# Remanence curves of independent uniaxial particles: the Wohlfarth relation

## Conventions and premises

SI units are used. The field lies along a fixed axis $z$, which is also the axis of measurement. Two remanence curves are defined, both divided by the saturation remanence, which is the remanence left by a positive field that exceeds every switching field.

- $m_r(H)$: start from a demagnetised state, apply $+H$, return to zero field, read the remanence.
- $m_d(H)$: start from saturation remanence, apply $-H$, return to zero field, read the remanence. Here $H\ge 0$ is the magnitude of the reverse field.

The premises are as follows.

1. Each particle $i$ is a single domain with moment $\mu_i=M_sv_i$ of fixed magnitude and uniaxial anisotropy constant $K_i>0$.
2. The moment turns coherently in the plane of the easy axis and $z$. Damping brings it to an energy minimum at each field, and the field changes slowly.
3. No thermal crossing of barriers occurs during the remanence measurements.
4. The particles do not interact.
5. The demagnetised state is balanced in the sense defined below.

## One particle: two remanent states and one switching field

Choose the direction of the easy axis so that it makes an angle $\psi\in[0,\pi/2]$ with $+z$. Let $\varphi$ be the angle of the moment from this direction, counted positive towards $+z$. With $H_K=2{K}/(\mu_0M_s)$ and $h=H/H_K$, the energy divided by $2Kv$ is

$$\eta=\tfrac12\sin^2\varphi-h\cos(\varphi-\psi).$$

At $h=0$ the minima are $\varphi=0$ and $\varphi=\pi$. Label them $s=+1$ and $s=-1$; their remanent moments along $z$ are $s\mu\cos\psi$.

Now take $h>0$ and $0<\psi<\pi/2$. The condition $\partial\eta/\partial\varphi=0$ gives

$$h(\varphi)=\frac{\sin2\varphi}{2\sin(\psi-\varphi)} .$$

Differentiating $h\sin(\psi-\varphi)=\frac12\sin2\varphi$ along a stationary branch gives the curvature there:

$$\frac{\partial^2\eta}{\partial\varphi^2}=\cos2\varphi+h\cos(\varphi-\psi)=\sin(\psi-\varphi)\,\frac{dh}{d\varphi}.$$

The sign of $h(\varphi)$ leaves three intervals for stationary points with $h>0$.

**The favourable branch, $0<\varphi<\psi$.** Here

$$\frac{d\ln h}{d\varphi}=2\cot2\varphi+\cot(\psi-\varphi)\ge(\cot\varphi-\tan\varphi)+\tan\varphi=\cot\varphi>0,$$

because $\psi-\varphi\le\pi/2-\varphi$. The curvature is positive, and $h$ rises from $0$ to infinity along the branch. One minimum therefore exists at every $h>0$, and it returns to $\varphi=0$ when the field is removed. A particle with $s=+1$ is not reversed by a positive field.

**The interval $\pi+\psi<\varphi<3\pi/2$.** Put $\varphi=\pi+a$. Then $d\ln h/da=\cot a-\tan a-\cot(a-\psi)<0$, since $0<a-\psi<a$. The factor $\sin(\psi-\varphi)=\sin(a-\psi)$ is positive, so the curvature is negative and these points are maxima.

**The unfavourable branch, $\pi/2<\varphi<\pi$.** Put $\varphi=\pi-\beta$. Then

$$h=\frac{\sin\beta\cos\beta}{\sin(\beta+\psi)},\qquad \frac{\partial^2\eta}{\partial\varphi^2}=\sin(\beta+\psi)\frac{dh}{d\beta}.$$

The state $s=-1$ starts at $\beta=0$ and stays a minimum while $h$ grows with $\beta$. It disappears at the maximum of $h$, where $\tan(\beta+\psi)=\frac12\tan2\beta$. With $t=\tan\beta$ and $\tau=\tan\psi$ this reads

$$(t+\tau)(1-t^2)=t(1-t\tau)\quad\Longrightarrow\quad \tau=t^3 .$$

There is one such point, and $h$ vanishes at both ends $\beta=0$ and $\beta=\pi/2$, so it is the maximum. Inserting $\tau=t^3$ gives

$$h_s=\frac{\sin\beta}{\cos\psi\,(t+t^3)}=\frac{(1+t^2)^{-3/2}}{\cos\psi}$$

and hence

$$h_s(\psi)=\left(\cos^{2/3}\psi+\sin^{2/3}\psi\right)^{-3/2}.$$

For $h>h_s$ the favourable minimum is the one minimum left, so the moment relaxes into it and ends with $s=+1$ after the field is removed. For $h<h_s$ the moment returns to $s=-1$.

At $\psi=0$ the curvature at $\varphi=\pi$ is $1-h$, which gives $h_s=1$, in agreement with the formula. Particles with $\psi=\pi/2$ have no remanent moment along $z$ and drop out.

The energy is unchanged under $\varphi\to\varphi+\pi$, $h\to-h$. A negative field therefore reverses $s=+1$ at the same magnitude $H_s=H_Kh_s(\psi)$ and leaves $s=-1$ in place.

## The ensemble

Give each particle the weight $w_i=\mu_i\cos\psi_i$ and let $W=\sum_iw_i$. Saturation remanence has all $s_i=+1$ and the moment $W$. Define the weight fraction with switching fields below $H$,

$$F(H)=\frac1W\sum_{H_{s,i}<H}w_i ,$$

and take the ensemble large enough that $F$ is described by an integrable density $f=dF/dH$.

**Reverse-field curve.** All particles start with $s=+1$. The field $-H$ reverses the fraction $F$ and leaves $1-F$, so

$$m_d(H)=(1-F)-F=1-2{F}(H).$$

**Curve from the demagnetised state.** Let the initial states be $s_i^0$. The field $+H$ puts every particle with $H_{s,i}<H$ into $s=+1$, whatever its initial state, and leaves the others as they were:

$$m_r(H)=F(H)+D(H),\qquad D(H)=\frac1W\sum_{H_{s,i}\ge H}s_i^0w_i .$$

Eliminating $F$ gives, for any initial state,

$$\delta m\equiv m_d-(1-2{m_r})=2D(H).$$

The initial state is called balanced if $D(H)=0$ for every $H$. Zero total remanence is the weaker statement $D(0)=0$. For a balanced state,

$$\boxed{\,m_d(H)=1-2{m_r}(H)\,}$$

This is the Wohlfarth relation. The distributions of volume, anisotropy and axis direction have dropped out.

## Which demagnetised states are balanced?

**Thermal demagnetisation.** Let the particles be cooled in zero field from a temperature at which they cross their barriers freely. The two states have equal energy, so each $s_i^0$ is $\pm1$ with probability $1/2$, independently of the others. Then $D$ has mean zero and variance

$$\frac1{W^2}\sum_{H_{s,i}\ge H}w_i^2\le\frac{\max_i w_i}{W},$$

which tends to zero when no single particle carries a finite share of $W$.

**AC demagnetisation.** Apply field peaks of alternating sign along $z$, with magnitudes that start above all switching fields and fall in equal steps $\Delta$ to zero. A particle is left in the state set by the last peak that exceeds its $H_s$. Successive bands of width $\Delta$ in $H_s$ thus carry opposite signs. Pairing neighbouring bands bounds their contribution to $|D|$ by

$$\int|f(x)-f(x+\Delta)|\,dx ,$$

which tends to zero with $\Delta$ for an integrable density. The unpaired or cut bands at the ends have widths of at most $\Delta$, and their weight also tends to zero. The balanced state is the limit of small steps.

**DC demagnetisation.** Suppose instead that the remanence is brought to zero by one reverse field after saturation. The half of the weight with the lower switching fields then has $s=-1$ and the other half has $s=+1$. Evaluating $D$ gives

$$\delta m=2\min(F,\,1-F),$$

which is positive for $0<F<1$ although the particles do not interact.

## The Henkel plot and interactions

The Henkel plot shows $m_d$ against $m_r$, with $H$ as parameter. Under the five premises it is the straight line from $(0,1)$ to $(1,-1)$, of slope $-2$. A nonzero $\delta m$ shows that at least one premise fails. It can be assigned to interactions when the other premises hold.

A mean-field model shows how the sign arises. Let all axes lie along $z$, and let each particle feel the field $H_{\rm app}+\lambda m$, where $H_{\rm app}$ is the signed applied field and $m$ the reduced magnetisation. Start $m_r$ from a balanced state. Take $|\lambda|$ below every switching field, so that removing the applied field reverses nothing, and take $f$ bounded and continuous with $2|\lambda|f<1$, so that the local field follows the applied field monotonically. Then

$$m_r=F(H+\lambda m_r),\qquad m_d=1-2{F}(H-\lambda m_d).$$

To first order in $\lambda$,

$$m_r=F+\lambda fF,\qquad m_d=1-2{F}+2\lambda f(1-2{F}),$$

and therefore

$$\delta m=2\lambda f(1-2{F})+2\lambda fF=2\lambda f\,(1-F).$$

Where $f>0$ and $F<1$, a magnetising mean field ($\lambda>0$) gives $\delta m>0$, and a demagnetising one ($\lambda<0$) gives $\delta m<0$.

## Numerical illustration: dilute Co particles in silica

Model the sample as equal spheres with isotropically distributed easy axes. The assumed parameters are $M_s=$ 1.4 × 10⁶ A/m and $K=$ 2 × 10⁵ J/m³, which give $\mu_0H_K=2{K}/M_s=$ 0.286 T. The volume fraction is $c=$ 0.001.

At the distance $d=(v/c)^{1/3}$, one sphere produces on its own moment axis the flux density

$$\frac{\mu_0}{4\pi}\frac{2M_sv}{d^3}=\frac{\mu_0M_sc}{2\pi},$$

here 0.280 mT. The model sets the interaction fields to zero.

**Weight fraction.** Isotropic axes have the density $\sin\psi$ on $[0,\pi/2]$. With the factor $\cos\psi$ from the remanent moment, the normalised weight density is $2\sin\psi\cos\psi$. Put $u=\cos^{2/3}\psi+\sin^{2/3}\psi=h_s^{-2/3}$. Cubing $u$ gives

$$(\cos\psi\sin\psi)^{2/3}=\frac{u^3-1}{3u}.$$

The right side increases with $u$, and the left side increases up to $\psi=\pi/4$ and is symmetric about it. Hence $h_s$ falls from $1$ to $1/2$ and rises again symmetrically. For $1/2\le h\le1$, the particles with $h_s<h$ lie between $\psi_1$ and $\pi/2-\psi_1$, where $h_s(\psi_1)=h$ and $\psi_1\le\pi/4$. Their weight is

$$F=\cos^2\psi_1-\sin^2\psi_1=\cos2\psi_1=\sqrt{1-\frac{4}{h^4}\left(\frac{1-h^2}{3}\right)^3} .$$

The last step uses $\sin^22\psi_1=4[(u^3-1)/(3u)]^3$ with $u=h^{-2/3}$.

**Result.** For an applied field $\mu_0H=$ 0.16 T, the reduced field is $h=$ 0.560 and $\psi_1=$ 22.1°. From a balanced initial state,

- $m_r=F=$ 0.716,
- $m_d=1-2{m_r}=$ −0.432.

This is one point on the Henkel line. The reverse-field remanence crosses zero where $F=1/2$, that is, at $\psi_1=\pi/6$. The corresponding field is $\mu_0H_Kh_s(\pi/6)=$ 0.150 T, at which $m_r=1/2$. These values belong to the model with its assumed $M_s$ and $K$.

The step from the weight fraction $F(H)$ to the two remanence curves, $m_r=F$ and $m_d=1-2F$, is plotted for isotropic axes against the field magnitude $\mu_0H$, with $M_s=$ 1.4 × 10⁶ A/m and $K=$ 2 × 10⁵ J/m³ held fixed. Both curves leave their initial values at $\mu_0H_K/2=$ 0.143 T, and $m_d$ then falls by twice the amount that $m_r$ has risen. At the marked field $m_d$ crosses zero while $m_r$ passes through $1/2$, as the Wohlfarth relation requires.

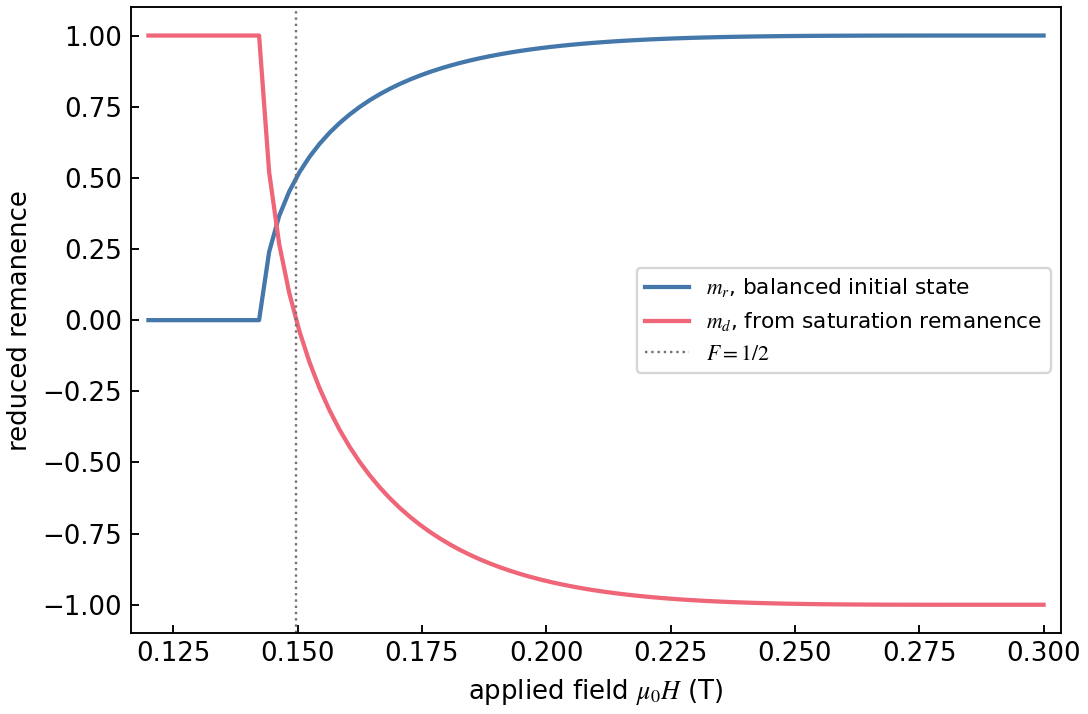

